# What evaporation data reveal about a charged water cluster

**Student:** Charged clusters of $N$ = 21 water molecules, all with the same unknown energy $E$, lose one molecule. These data were made for the exercise and have independent errors:

| Quantity | Value | Relative standard error |
|---|---|---|
| Mean kinetic energy release $M$ | 20.5 meV | 2 % |
| Standard deviation $w$ of the release | 16.6 meV | 3 % |
| Rate constant $k$ | 1.0 × 10⁵ s⁻¹ | 20 % |

I must find the dissociation energy $D$, the daughter temperature and the capture law. How can decay tell me about capture?

**Lecturer:** Through microreversibility. Enclose the system in a volume $V$, populate all states of energy $E$ equally, and impose no angular momentum constraint. Relative motion with reduced mass $\mu$ and energy $\varepsilon=\mu v^2/2$ has the density of states $V\mu^2v/(2\pi^2\hbar^3)$. Each such state is captured at the rate $\sigma_c v/V$, where $\sigma_c$ is the capture cross section. Equating the decay and capture fluxes gives Weisskopf's formula,

$$k(E,\varepsilon)\,d\varepsilon=\frac{\mu\,\sigma_c(\varepsilon)\,\varepsilon}{\pi^2\hbar^3}\,\frac{\rho_f(X-\varepsilon)}{\rho_N(E)}\,d\varepsilon,\qquad X=E-D.$$

Here $\rho_N$ and $\rho_f$ are the internal densities of states of the parent and the fragments, with energies counted from their respective potential minima. For a structureless fragment of degeneracy $g$, $\rho_f=g\rho_{N-1}$.

**Student:** But a water molecule rotates.

**Lecturer:** Then convolve $\rho_{N-1}$ with its rotational density, $x^{1/2}/[\Gamma(3/2)\Theta^{3/2}]$ at energy $x$. Model the parent as $s=6N-6$ classical oscillators with quantum $\hbar\omega=u$, and the daughter as $s-6$ of them:

$$\rho_N(E)=\frac{E^{s-1}}{\Gamma(s)\,u^s},\qquad \rho_f(x)=\frac{x^{m-1}}{\Gamma(m)\,u^{s-6}\,\Theta^{3/2}},\qquad m=s-\tfrac92.$$

Take $\sigma_c=\sigma_0(\varepsilon/\varepsilon_0)^{p-2}$ with $p$ unknown: $p=2$ is a geometric cross section, and $p=3/2$ is Langevin capture. We assume $u$ = 15 meV, $\Theta$ = 2 meV, and $\sigma_0$ = 1.5 nm² at $\varepsilon_0$ = 20 meV. With a molecular mass of 18 amu and no extra mass for the charge, $\mu$ = 17.1 amu.

**Student:** Can't I just set $M=2k_BT_d$?

**Lecturer:** That presupposes $p$. The release is distributed as $\varepsilon^{p-1}(X-\varepsilon)^{m-1}$, and beta integrals give

$$M=\frac{pX}{m+p},\qquad \frac{w^2}{M^2}=\frac{m}{p(m+p+1)}.$$

Define the daughter temperature by $1/(k_BT_d)=d\ln\rho_f/dx$ at $x=X$, so that $k_BT_d=X/(m-1)$. Then

$$M=p\,k_BT_d\,\frac{m-1}{m+p}.$$

As $m\to\infty$ at fixed $T_d$, this tends to $2k_BT_d$ for geometric capture and $\tfrac32k_BT_d$ for Langevin capture. The width supplies the missing equation:

$$p=\frac{\sqrt{(m+1)^2+4mM^2/w^2}-(m+1)}{2},\qquad X=\frac{M(m+p)}{p}.$$

Your data give $p$ = 1.49, $X$ = 1.61 eV and $T_d$ = 163 K.

**Student:** That fixes the difference $E-D$. I still lack $D$.

**Lecturer:** Integrate the rate over $0<\varepsilon<X$:

$$k=\nu\left(\frac XE\right)^{s-1},\qquad \nu=\frac{\mu\sigma_0\varepsilon_0^2}{\pi^2\hbar^3}\,\frac{\Gamma(p)\Gamma(s)}{\Gamma(m+p)}\left(\frac X{\varepsilon_0}\right)^{p}\frac{u^6}{\Theta^{3/2}X^{9/2}}.$$

Everything in $\nu$ is now known, and $\nu$ = 6.0 × 10¹⁷ s⁻¹. Hence

$$D=X\left[(\nu/k)^{1/(s-1)}-1\right],$$

which gives $D$ = 0.45 eV and $E$ = 2.06 eV.

**Student:** Three data fix three unknowns, so a perfect fit proves nothing. How well are they determined?

**Lecturer:** Work to first order in the errors. Differentiating the two moment relations gives

$$d\ln p=c\,(d\ln M-d\ln w),\qquad d\ln X=(1-b)\,d\ln M+b\,d\ln w,$$

$$c=\frac{2(m+p+1)}{m+2p+1},\qquad b=\frac{cm}{m+p}.$$

Here $c$ = 1.98 and $b$ = 1.95. Independent errors add in quadrature, so $p$ = 1.49 ± 0.11 and $T_d$ = 163 ± 10 K. The Langevin exponent lies within one standard error, and the geometric one more than three away.

You can see how the width fixes the capture law by plotting $w/M=\sqrt{m/[p(m+p+1)]}$ against $p$ at $m$ = 115.5, with horizontal lines for your measured ratio and its standard error, 0.810 ± 0.029. The curve passes between the error lines only near the Langevin value $p=3/2$. At the geometric value $p=2$ it has fallen to 0.698, a distribution too narrow for your data.

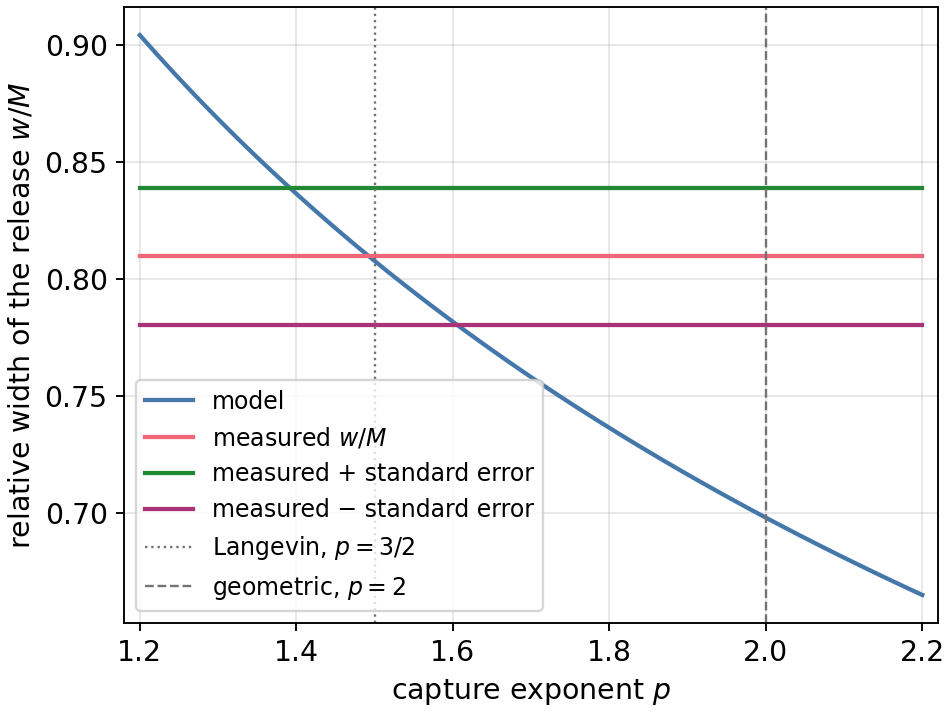

For $D$, differentiate $\ln k$, solve for $dE$ and subtract $dX$:

$$dD=P\,d\ln X+Q\,d\ln p-\eta\,d\ln k,\qquad \eta=\frac{E}{s-1},$$

$$P=\eta(m+p-1)-X,\qquad Q=\eta p\left[\ln\frac X{\varepsilon_0}+\psi(p)-\psi(m+p)\right],$$

where $\psi$ is the digamma function.

**Student:** And I add those three terms in quadrature?

**Lecturer:** No: $X$ and $p$ come from the same data, so their errors are correlated. Substitute first:

$$dD=[P(1-b)+Qc]\,d\ln M+[Pb-Qc]\,d\ln w-\eta\,d\ln k.$$

The three coefficients are −396 meV, 795 meV and −17.3 meV. The errors of $M$, $w$ and $k$ therefore contribute 7.9 meV, 24 meV and 3.5 meV, giving $D$ = 0.451 ± 0.025 eV. The width contributes most. The rate, despite having the largest relative error, contributes least.

**Student:** I'd rather measure $E$ and take $D=E-X$.

**Lecturer:** Even with an error-free $E$, you would inherit the whole error of $X$, 99 meV, more than three times ours. In the rate method the inferred $E$ moves with $X$, and their errors partly cancel.

**Student:** But your error bar leaves out the assumed parameters.

**Lecturer:** Yes, this $D$ is the model's. Since $\nu\propto\sigma_0u^6$, doubling $\sigma_0$ raises $D$ by $E(2^{1/(s-1)}-1)$, or 12 meV. Doubling $u$ raises it by $E(2^{6/(s-1)}-1)$, or 73 meV, which exceeds the error from the data. Neither change alters $p$ or $T_d$, which follow from $M$, $w$ and $m$.